# Effective width of stacked sheets against fins at equal footprint: inference from gate capacitance

## Statement

**Geometry.** A fin device has $n$ parallel fins of gated height $H$, thickness $t$ and pitch $P>t$. The gate covers the two side walls and the top of each fin. The footprint is the span from the outer wall of the first fin to the outer wall of the last,

$$F=(n-1)P+t .$$

A sheet device has $N$ stacked sheets of width $F$ and thickness $T$, each gated on all four faces. All cross-sections are rectangles. Effective width means the gated perimeter of the cross-section, summed over the fins or sheets of the device.

**Width ratio.** With $w=2H+t$ for the perimeter of one fin,

$$W_{\rm fin}=n\,w,\qquad W_{\rm sheet}=2N(F+T),\qquad R=\frac{W_{\rm sheet}}{W_{\rm fin}}=\frac{2N(F+T)}{n(2H+t)} .$$

**Capacitance model.** Every gated face carries the same capacitance per area $c$, edges add nothing, and parasitic capacitance has been subtracted. The gate capacitance per gate length is then $c$ times the effective width. Three devices share one gate stack:

- the fin device, with capacitance per length $C_f$;
- the sheet device of width $F$, with $C_s$;
- a reference sheet device with the same $N$ and $T$ but a smaller width $B$, with $C_b$.

**Inversion.** Let $\Delta=F-B$ and $D=C_s-C_b$. If $N$, $n$, $P$, $t$ and $B$ are known, the three capacitances determine

$$c=\frac{D}{2N\Delta},\qquad T=\frac{\Delta\,C_s}{D}-F,\qquad H=\frac{N\Delta\,C_f}{n\,D}-\frac t2,\qquad R=\frac{C_s}{C_f}.$$

**Errors.** If the three capacitances have independent errors of zero mean and equal standard deviation $\sigma$, then to first order

$$\sigma_c=\frac{\sqrt2\,\sigma}{2N\Delta},\qquad
\sigma_T=\frac{\sigma}{2Nc}\,\frac{\sqrt{C_s^2+C_b^2}}{D},\qquad
\sigma_H=\frac{\sigma}{2nc}\sqrt{1+\frac{2C_f^2}{D^2}},$$

$$\sigma_R=R\,\sigma\sqrt{\frac1{C_s^2}+\frac1{C_f^2}},\qquad
\rho_{TH}=\frac{C_f(C_s+C_b)}{\sqrt{(C_s^2+C_b^2)(2C_f^2+D^2)}} ,$$

where $\rho_{TH}$ is the correlation coefficient of the errors in $T$ and $H$.

## Problem

A wide SRAM pull-down device is laid out once with two fins and once with three stacked sheets on the same footprint. The fins have pitch 26 nm and thickness 6 nm, so that $F$ = 32 nm. The reference sheets have width $B$ = 16 nm. The capacitances below are made for this exercise and rounded as data are.

| Device | Capacitance per gate length (fF/µm) |
|---|---|
| two fins, $C_f$ | 6.35 |
| three sheets of width $F$, $C_s$ | 6.67 |
| three sheets of width $B$, $C_b$ | 3.77 |

Each value has an independent standard error $\sigma$ = 0.02 fF/µm, which includes the rounding. Find the capacitance per area, the sheet thickness, the fin height and the width ratio, with their errors. Find also the fin height at which the two layouts would have equal effective width.

## Inferred values

The difference of the two sheet capacitances is $D$ = 2.90 fF/µm, and the difference of the widths is $\Delta$ = 16 nm. The inversion formulas give:

| Quantity | Value | Standard error |
|---|---|---|
| $c$ (fF/µm²) | 30.2 | 0.3 |
| $T$ (nm) | 4.80 | 0.29 |
| $H$ (nm) | 49.6 | 0.5 |
| $R$ | 1.0504 | 0.0046 |

The sheets have the larger effective width. The errors of $T$ and $H$ have the correlation coefficient 0.92.

Equal width, $R=1$, requires the fin height

$$H_*=\frac{N(F+T)}{n}-\frac t2 ,$$

which is 52.2 nm here. The fins would have to be taller by

$$G=H_*-H=\frac{C_s-C_f}{2nc},$$

which is 2.65 nm, with a standard error of 0.22 nm. This error is smaller than that of $H$ itself, for a reason given with the error derivation.

## Proof of the width ratio

The span contains $n-1$ steps of one pitch between corresponding walls of neighbouring fins, plus the thickness of the last fin. This gives $F=(n-1)P+t$.

The gated perimeter follows from the area gained when every gated face moves outward by a distance $d$. For a sheet, both dimensions grow by $2d$:

$$\left.\frac{d}{dd}(F+2d)(T+2d)\right|_{d=0}=2(F+T).$$

For a fin, the thickness grows by $2d$, but the height grows by $d$, because the base is not gated:

$$\left.\frac{d}{dd}(t+2d)(H+d)\right|_{d=0}=2H+t .$$

The corner pieces of the added area are proportional to $d^2$ and drop out of the derivative. Multiplication by $N$ and $n$ gives $W_{\rm sheet}$ and $W_{\rm fin}$, and their quotient is $R$.

**Dependence on the number of fins.** Inserting $F$ gives

$$R=\frac{2N}{w}\left[P-\frac{P-t-T}{n}\right].$$

For $P>t+T$ the ratio rises with $n$ and tends to $2NP/w$. The inferred dimensions satisfy this condition, and the limit is 1.48. A wider footprint therefore favours the sheets in this model: each added fin contributes $w$ to one layout, while the added pitch contributes $2NP$ to the other.

## Proof of the inversion

The capacitance model reads

$$C_s=2Nc(F+T),\qquad C_b=2Nc(B+T),\qquad C_f=ncw .$$

These equations are linear in the three unknowns $c$, $cT$ and $cw$. Subtracting the second from the first removes $cT$:

$$D=2Nc\,(F-B)=2Nc\,\Delta ,$$

which gives $c$. The first equation then gives

$$F+T=\frac{C_s}{2Nc}=\frac{\Delta\,C_s}{D},$$

and the third gives

$$w=\frac{C_f}{nc}=\frac{2N\Delta\,C_f}{nD}.$$

Since $w=2H+t$, the formula for $H$ follows. The solution is unique when $F\neq B$ and $D\neq0$. It is physically admissible when $c$, $T$ and $H$ are positive, as they are for the data above.

The reference device is necessary. With $C_s$ and $C_f$ alone, any sufficiently small positive $c$ can be chosen, and $T=C_s/(2Nc)-F$ and $w=C_f/(nc)$ reproduce both data. All these solutions share the ratio $R=C_s/C_f$. The two devices on the common footprint thus fix the ratio, and the reference device sets the scale of length.

Three data determine three unknowns without a remainder. The agreement of the fitted model with the data is therefore no test of its premises.

For the equal-width height, $R=1$ means $n(2H_*+t)=2N(F+T)$, which is the stated $H_*$. Dividing by $2n$ and subtracting the relation for the actual fin gives

$$H_*-H=\frac{1}{2n}\left(\frac{C_s}{c}-\frac{C_f}{c}\right)=G .$$

## How random errors carry through

Let the recorded capacitances be $C_s+e_s$, $C_b+e_b$ and $C_f+e_f$, where the $C$ are the error-free values. Define the relative errors

$$\alpha=\frac{e_s}{C_s},\qquad \varphi=\frac{e_f}{C_f},\qquad \varepsilon=\frac{e_s-e_b}{D}.$$

Since $F+T$ is proportional to $C_s/D$ and $w$ to $C_f/D$, the errors of the inferred lengths are

$$\delta T=(F+T)\left[\frac{1+\alpha}{1+\varepsilon}-1\right]=(F+T)\,\frac{\alpha-\varepsilon}{1+\varepsilon},
\qquad
\delta H=\frac w2\,\frac{\varphi-\varepsilon}{1+\varepsilon}.$$

These hold for any errors with $1+\varepsilon\neq0$. The first-order result replaces the denominator by 1. For the present data the standard deviation of $\varepsilon$ is $\sqrt2\,\sigma/D$, or 0.98 percent, and this sets the relative size of the correction to the first-order errors.

**Thickness.** To first order, inserting $\alpha$ and $\varepsilon$ gives

$$\delta T=\frac{\Delta}{D^2}\left(C_s e_b-C_b e_s\right).$$

The errors are independent, so their squared coefficients add:

$$\sigma_T^2=\sigma^2\,\frac{\Delta^2(C_s^2+C_b^2)}{D^4}.$$

With $\Delta/D=1/(2Nc)$ this is the stated formula.

**Height.** Likewise,

$$\delta H=\frac{N\Delta}{nD}\left[e_f-\frac{C_f}{D}(e_s-e_b)\right].$$

The bracket has variance $\sigma^2(1+2C_f^2/D^2)$, and $N\Delta/(nD)=1/(2nc)$. This gives $\sigma_H$.

**Correlation.** The errors $e_s$ and $e_b$ enter both lengths. Multiplying their coefficients and adding gives

$$\operatorname{cov}(T,H)=\sigma^2\,\frac{N\Delta^2}{n}\,\frac{C_f(C_s+C_b)}{D^4}.$$

Division by $\sigma_T\sigma_H$ yields $\rho_{TH}$. It is positive: a value of $D$ that is recorded too small lowers $c$ and lengthens both $F+T$ and $w$.

**Ratio.** Since $R=C_s/C_f$, to first order $\delta R/R=\alpha-\varphi$, which gives $\sigma_R$. The same result follows from the inferred lengths when their correlation is kept:

$$\frac{\sigma_R^2}{R^2}=\frac{\sigma_T^2}{(F+T)^2}+\frac{4\sigma_H^2}{w^2}-\frac{4\rho_{TH}\,\sigma_T\sigma_H}{(F+T)\,w}.$$

In terms of relative errors, $(\alpha-\varepsilon)-(\varphi-\varepsilon)=\alpha-\varphi$: the error of the length scale cancels. Omitting the last term would give a standard error of 0.0136 for $R$ in place of 0.0046.

**Height difference.** The quantity $G$ equals $N\Delta(C_s-C_f)/(nD)$. Its derivatives with respect to the three data give

$$\sigma_G=\frac{\sigma}{2nc}\,\frac{\sqrt{(C_f-C_b)^2+(C_s-C_f)^2+D^2}}{D}.$$

Compared with $\sigma_H$, the term $2C_f^2$ under the root is replaced by $(C_f-C_b)^2+(C_s-C_f)^2$. The error of $c$ acts on the small difference $C_s-C_f$ instead of on $C_f$, and this makes $\sigma_G$ smaller than $\sigma_H$ here.

## How systematic errors carry through

**Common gain.** If all three capacitances are multiplied by the same factor, $C_s/D$, $C_f/D$ and $C_s/C_f$ do not change. The inferred $T$, $H$ and $R$ are unaffected, and $c$ takes up the whole factor.

**Common offset.** Suppose that an unsubtracted parasitic capacitance per length $C_0$ is present in all three data. The difference $D$, and hence $c$, is unchanged, while $C_s$ and $C_f$ each rise by $C_0$. The inferred lengths shift by

$$\delta T=\frac{C_0}{2Nc},\qquad \delta H=\frac{C_0}{2nc}.$$

For an assumed $C_0$ of 0.05 fF/µm, the shifts are 0.28 nm in $T$ and 0.41 nm in $H$. The ratio becomes $(C_s+C_0)/(C_f+C_0)$, where $C_s$ and $C_f$ are free of the offset. Its distance from 1 is $(C_s-C_f)/(C_f+C_0)$, so a positive offset draws the ratio towards 1.

**Common width error.** Suppose that both kinds of sheet are wider than stated by $\delta$. Their capacitances contain $F+\delta+T$ and $B+\delta+T$, which are the values for sheets of the stated widths and thickness $T+\delta$. The inversion therefore returns $T+\delta$, with $c$ and $H$ unchanged. The recorded ratio exceeds the equal-footprint ratio by

$$\delta R=\frac{2N\delta}{nw}.$$

For an assumed $\delta$ of 1 nm this is 0.0285, which is larger than the random error $\sigma_R$. In this case the equality of the footprints limits the comparison more than the random capacitance errors do.

## Choice of the reference width

With $a=F+T$ and $b=B+T$, the thickness error is

$$\sigma_T=\frac{\sigma}{2Nc}\,\frac{\sqrt{a^2+b^2}}{a-b},
\qquad
\frac{\partial}{\partial b}\,\frac{a^2+b^2}{(a-b)^2}=\frac{2a(a+b)}{(a-b)^3}>0 .$$

At fixed $F$, $T$, $c$ and $\sigma$, a narrower reference sheet thus reduces $\sigma_T$. It also reduces $\sigma_H$, because $D=2Nc(F-B)$ grows while $C_f$ stays fixed. With the inferred parameters, a reference width of 8 nm in place of 16 nm would lower $\sigma_T$ from 0.29 nm to 0.18 nm. The error of $R$ would not change, since $C_b$ does not enter it.

The fin height has a larger standard error than the sheet thickness at every reference width plotted, and both errors rise steeply as $B$ approaches $F$. The curves show the first-order $\sigma_H$ and $\sigma_T$ against $B$, with $F$ = 32 nm, $\sigma$ = 0.02 fF/µm, the numbers of fins and sheets, $C_f$, and the inferred $c$ and $T$ held fixed.

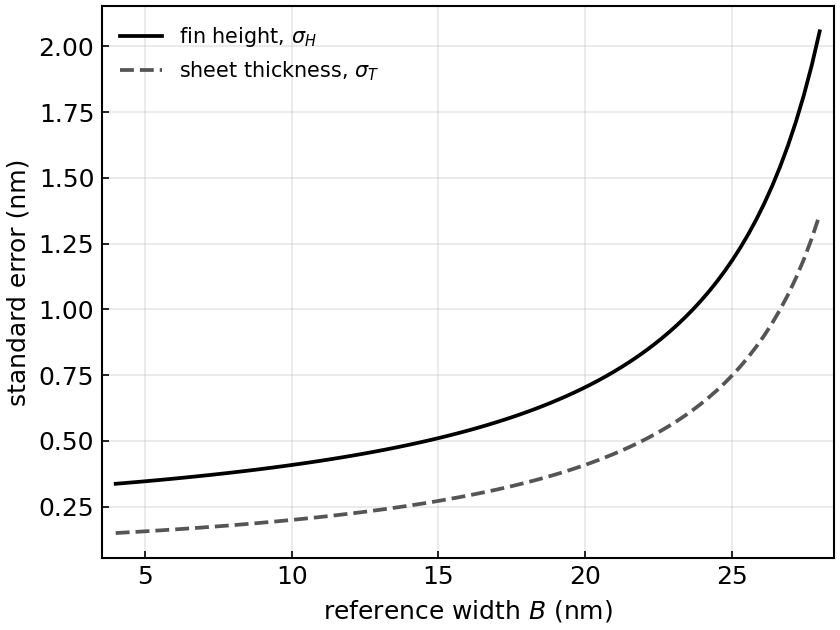

